# Finding a hard-core radius from H₂–H₂ scattering at a few kelvin

## The model and the data

Two H₂ molecules, each of mass $m$ = 2.016 amu, collide with energy $E$ in their centre-of-mass frame. We model them as structureless, nonrelativistic particles and take them to be distinguishable, so the scattering amplitude is not symmetrised. Their potential energy is infinite when their centres are closer than a distance $a$, the core radius, and zero otherwise. With the reduced mass $\mu=m/2$, define

$$k=\frac{\sqrt{2\mu E}}{\hbar},\qquad x=ka .$$

A detector at the centre-of-mass angle $\theta$ records the signal

$$Y=C\,\frac{d\sigma}{d\Omega},$$

where the unknown dimensionless calibration factor $C$ is the same at every angle and energy. Readings are taken at $\theta_A=\pi/3$ and $\theta_B=2\pi/3$. The signals below were made for this exercise and rounded to three figures, so what we infer from them belongs to the model.

| $E/k_B$ (K) | $k$ (Å⁻¹) | $Y_A$ (Å²/sr) | $Y_B$ (Å²/sr) |
|---|---|---|---|
| 1 | 0.2039 | 8.91 | 4.91 |
| 4 | 0.4077 | 8.41 | 2.76 |

Each signal has an independent error with relative standard deviation $\varepsilon$ = 1 %, rounding included. The angles and energies are taken as free of error unless stated otherwise.

We will find $a$ and $C$ with their uncertainties from the first row, test them against the second row, and deduce the cross section at zero energy. At each **Predict**, write down your answer before reading on.

## Step 1. The phase shifts

Outside the core the motion is free. The radial function of angular momentum $l$ is therefore a combination of the spherical Bessel functions $j_l$ and $n_l$, for which we use the sign convention $j_0(x)=\sin x/x$ and $n_0(x)=-\cos x/x$. The phase shift $\delta_l$ is defined by

$$\psi_l(r)\propto\cos\delta_l\,j_l(kr)-\sin\delta_l\,n_l(kr)\;\longrightarrow\;\frac{\sin(kr-l\pi/2+\delta_l)}{kr}\qquad(r\to\infty).$$

**Predict.** What condition does the core impose on $\psi_l$, and what sign does it give to $\delta_0$?

The wave function must vanish at $r=a$, which gives

$$\tan\delta_l=\frac{j_l(x)}{n_l(x)}. \tag{1}$$

This fixes $\delta_l$ up to a multiple of $\pi$, and we choose the continuous branch that vanishes as $x\to0$. For $l=0$, equation (1) reads $\tan\delta_0=-\tan x$. For $l=1$, insert $j_1=\sin x/x^2-\cos x/x$ and $n_1=-\cos x/x^2-\sin x/x$ to obtain $\tan\delta_1=-(\tan x-x)/(1+x\tan x)$. The subtraction formula for the tangent then gives, at every $x$,

$$\delta_0=-x,\qquad \delta_1=-x+\arctan x .$$

The s-wave shift is negative because the outside solution, proportional to $\sin k(r-a)/r$, has the nodes of the free wave moved outward by $a$.

## Step 2. The low-energy limit

**Predict.** For small $x$, $j_l\simeq x^l/(2l+1)!!$ and $n_l\simeq-(2l-1)!!/x^{l+1}$, with $(-1)!!=1$. Which partial waves contribute to the cross section as $k\to0$?

Dividing the two forms gives

$$\delta_l\simeq-\frac{x^{2l+1}}{(2l+1)!!\,(2l-1)!!}\qquad(x\to0), \tag{2}$$

so $\delta_1\simeq-x^3/3$ and $\delta_2\simeq-x^5/45$. The partial-wave expansion for a central potential gives the amplitude $f$, with $d\sigma/d\Omega=|f|^2$, and the total cross section:

$$f(\theta)=\frac1k\sum_{l=0}^\infty(2l+1)e^{i\delta_l}\sin\delta_l\,P_l(\cos\theta),\qquad \sigma=\frac{4\pi}{k^2}\sum_{l=0}^\infty(2l+1)\sin^2\delta_l . \tag{3}$$

Here $P_l$ is the Legendre polynomial. By (2), wave $l$ first enters $\sigma/(4\pi a^2)$ at order $x^{4l}$, so the s wave alone survives the limit. It contributes $\sin^2x/x^2=1-x^2/3+2x^4/45-\dots$, and the p wave adds $x^4/3+\dots$. Their sum is

$$\sigma=4\pi a^2\left[1-\frac{x^2}{3}+\frac{17x^4}{45}+O(x^6)\right]. \tag{4}$$

A classical trajectory is deflected when its impact parameter is below $a$, which defines the geometric cross section $\pi a^2$. The zero-energy value $\sigma_0=4\pi a^2$ is four times as large.

## Step 3. Separating the radius from the calibration

**Predict.** The p wave enters the total cross section at relative order $x^4$. At what order does it enter the angular distribution?

It enters at order $x^2$, through interference with the s wave. In (3) the s-wave term is $-e^{-ix}\sin x=-x(1-ix-\tfrac23x^2+\dots)$, and the p-wave term begins with $-x^3\cos\theta$. Hence

$$f=-a\left[1-ix-\tfrac23x^2+x^2\cos\theta+O(x^3)\right].$$

Each $\delta_l$ is odd in $x$, so the real part of the bracket is even and its imaginary part is odd. The squared modulus is then even in $x$, and

$$Y=Ca^2\left[1-\frac{x^2}{3}+2x^2\cos\theta+O(x^4)\right]. \tag{5}$$

As $x\to0$ the signal tends to $Ca^2$, and a larger core cannot be told from a more sensitive detector. The $\cos\theta$ term separates the two, because it depends on $a$ through $x$ and changes sign between our two angles.

To use this at any $x$, write

$$Y=\frac{C}{k^2}F(x,\theta),\qquad F(x,\theta)=\Bigl|\sum_l(2l+1)e^{i\delta_l}\sin\delta_l\,P_l(\cos\theta)\Bigr|^2. \tag{6}$$

Both $C$ and the prefactor $1/k^2$ cancel from the ratio

$$Q(x)=\frac{Y_A}{Y_B}=\frac{F(x,\theta_A)}{F(x,\theta_B)} .$$

Since $\cos\theta_A=1/2$ and $\cos\theta_B=-1/2$, equation (5) gives $Q=1+2x^2+O(x^4)$.

## Step 4. Inverting the first row

The first row has $Q$ = 1.815. The low-energy form gives the starting estimate $x\approx\sqrt{(Q-1)/2}$ = 0.638.

**Predict.** The function $1+2x^2$ takes this value at one positive $x$. Must the same be true of the full $Q(x)$?

To decide, evaluate (6) with the phase shifts (1). We cut the sums at $l=8$; at the largest $x$ used below, extending them to $l=14$ changes $F$ by less than one part in a thousand at either angle.

| $x$ | 1/2 | 1 | 3/2 | 2 | 3 |
|---|---|---|---|---|---|
| $Q(x)$ | 1.50 | 2.74 | 2.94 | 2.13 | 1.40 |

The ratio passes the observed value between $x=1/2$ and $1$ on the way up, and again between $2$ and $3$ on the way down. Solve $Q(x)=Y_A/Y_B$ numerically in each interval, and recover the parameters from

$$a=\frac{x}{k},\qquad C=\frac{k^2Y_A}{F(x,\theta_A)} .$$

| Candidate | $x$ | $a$ (Å) | $C$ |
|---|---|---|---|
| I | 0.639 | 3.14 | 0.785 |
| II | 2.25 | 11.0 | 0.124 |

Both candidates reproduce both signals of the first row. Choosing between them requires the second row, together with the uncertainty of each candidate's prediction for it.

The full ratio $Q(x)$ passes through a maximum and falls again, while its low-energy form $1+2x^2$ keeps rising. The figure shows both on a logarithmic scale for $\theta_A=\pi/3$ and $\theta_B=2\pi/3$, with the first row's value $Q$ = 1.815 as a horizontal line. The full curve meets this line at candidate I, $x$ = 0.639, close to the low-energy estimate, and again at candidate II, $x$ = 2.25, which the low-energy form misses altogether.

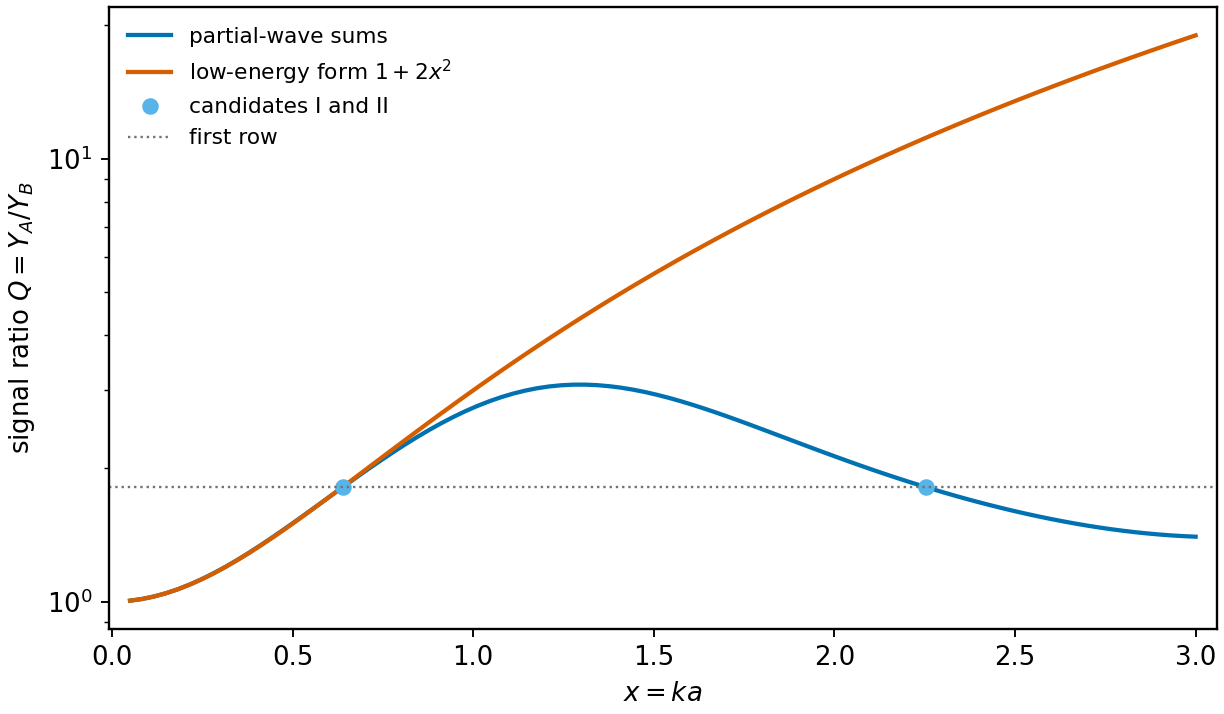

## Step 5. How the errors carry through

**Predict.** Suppose both signals of the first row are too high by the same factor. Which parameter changes? What happens if $Y_A$ alone is too high?

Let $e_A$ and $e_B$ be the relative errors of the two signals, and work to first order in them. Define the logarithmic slopes

$$s_i=\frac{\partial\ln F(x,\theta_i)}{\partial\ln x}\quad(i=A,B),\qquad \kappa=s_A-s_B=\frac{d\ln Q}{d\ln x}.$$

They follow from differentiating (6) term by term. The derivative needed for this comes from (1) and the Wronskian $j_ln_l'-j_l'n_l=1/x^2$:

$$\frac{d\delta_l}{dx}=-\frac{1}{x^2\,(j_l^2+n_l^2)} .$$

Taking the logarithm of (6) and varying it at fixed $k$ gives one linear equation for each angle,

$$e_i=\Delta\ln C+s_i\,\Delta\ln a ,$$

where $\Delta$ denotes the error of an inferred quantity. For $\kappa\neq0$ the solution is

$$\Delta\ln a=\frac{e_A-e_B}{\kappa},\qquad \Delta\ln C=\frac{s_Ae_B-s_Be_A}{\kappa}. \tag{7}$$

A common error, $e_A=e_B$, goes entirely into $C$. Candidate I has $s_A$ = 2.12, $s_B$ = 1.26 and $\kappa$ = 0.864. All three are positive, so an excess in $Y_A$ alone raises $a$ and lowers $C$.

The variances of independent errors add. The relative standard deviation of the radius is therefore

$$u_a=\frac{\sqrt2\,\varepsilon}{|\kappa|}. \tag{8}$$

For a quantity whose relative error is $\Delta\ln C+q\,\Delta\ln a$, equation (7) gives the error $[(q-s_B)e_A+(s_A-q)e_B]/\kappa$ and the relative standard deviation

$$u(q)=\frac{\varepsilon}{|\kappa|}\sqrt{(q-s_B)^2+(s_A-q)^2}. \tag{9}$$

The choice $q=0$ describes $C$, and $q=2$ describes $Ca^2$. The covariance of the two errors in (7) is $-(s_A+s_B)\varepsilon^2/\kappa^2$, so their correlation coefficient is

$$\rho=-\frac{s_A+s_B}{\sqrt{2(s_A^2+s_B^2)}} .$$

For candidate I, the uncertainty is 1.6 % in $a$ and 2.9 % in $C$, with $\rho$ = −0.97. The product $Ca^2$ is uncertain by 0.87 %, less than either parameter, because the anticorrelated errors partly cancel in it.

**Predict.** Equation (4) becomes more accurate as the energy falls. Would colder data with the same $\varepsilon$ give a better radius?

They would give a worse one. From $Q\simeq1+2x^2$ we get $\kappa\simeq4x^2$, so (8) becomes $u_a\simeq\sqrt2\,\varepsilon/(4x^2)$, which grows as $1/E$ when $E\to0$. For candidate I at $E/k_B$ = 0.1 K, the full sums give $\kappa$ = 0.152 and $u_a$ = 9.3 %.

## Step 6. Testing against the second row

Primes now label the second row. Each candidate predicts $Y_i'=CF(k'a,\theta_i)/k'^2$.

**Predict.** Which value of $q$ in (9) gives the uncertainty of this prediction?

Varying the logarithm of the prediction gives $\Delta\ln C+s_i'\,\Delta\ln a$, so $q=s_i'$, the slope evaluated at $k'a$. The second-row readings were not used in the inversion, and their errors are independent of the prediction's. The discrepancy in units of its standard deviation is thus

$$z_i=\frac{\ln\bigl(Y'_{i,\mathrm{read}}/Y'_{i,\mathrm{pred}}\bigr)}{\sqrt{\varepsilon^2+u(s_i')^2}},$$

where each candidate enters (9) with its own slopes.

| | $Y_A'$ (Å²/sr) | $z_A$ | $Y_B'$ (Å²/sr) | $z_B$ |
|---|---|---|---|---|
| Reading | 8.41 | | 2.76 | |
| Candidate I | 8.46 | -0.5 | 2.74 | 0.6 |
| Candidate II | 7.08 | 13.0 | 4.15 | -24.5 |

Candidate I matches both readings within two standard deviations. Candidate II misses the reading at $\theta_B$ by more than ten, and we reject it. The inferred parameters, with one standard deviation, are

$a$ = (3.14 ± 0.05) Å and $C$ = 0.785 ± 0.022.

**Predict.** Would this test reveal that both energies had been misread by a common factor $\lambda$?

It would not. The replacements $E\to\lambda E$, $a\to a/\sqrt\lambda$ and $C\to\lambda C$ leave $x$ and $C/k^2$ unchanged, and with them every signal in (6). A small relative error $\eta$ in the energy scale therefore shifts the inferred $a$ by the fraction $-\eta/2$ and $C$ by $+\eta$, without changing any $z_i$.

## Step 7. The cross section at zero energy

**Predict.** What is the relative uncertainty of $\sigma_0$, and how closely do the low-energy forms describe the two energies of the data?

Since $\sigma_0=4\pi a^2$, its relative uncertainty is $2u_a$ = 3.3 %. Equations (1) to (4) with the inferred radius give the following values, with phase shifts in radians.

| Quantity | $E/k_B$ = 1 K | $E/k_B$ = 4 K |
|---|---|---|
| $x=-\delta_0$ | 0.639 | 1.279 |
| $\delta_1$ | -0.0705 | -0.3717 |
| $-x^3/3$ | -0.0872 | -0.6973 |
| $\delta_2$ | -0.0021 | -0.0498 |
| $-x^5/45$ | -0.0024 | -0.0760 |
| $\sigma/\sigma_0$ from (3) | 0.907 | 0.810 |
| $1-x^2/3$ | 0.864 | 0.455 |

At both energies the leading powers overstate $|\delta_1|$ and $|\delta_2|$. The two-term form $1-x^2/3$ falls below the full cross-section ratio, and the gap is larger at the higher energy. These truncation errors do not enter the inferred radius, which came from the partial-wave sums in (6). With that radius, the model's geometric cross section is $\pi a^2$ = 30.9 Å², and its zero-energy cross section is

$\sigma_0=4\pi a^2$ = (123.6 ± 4.0) Å².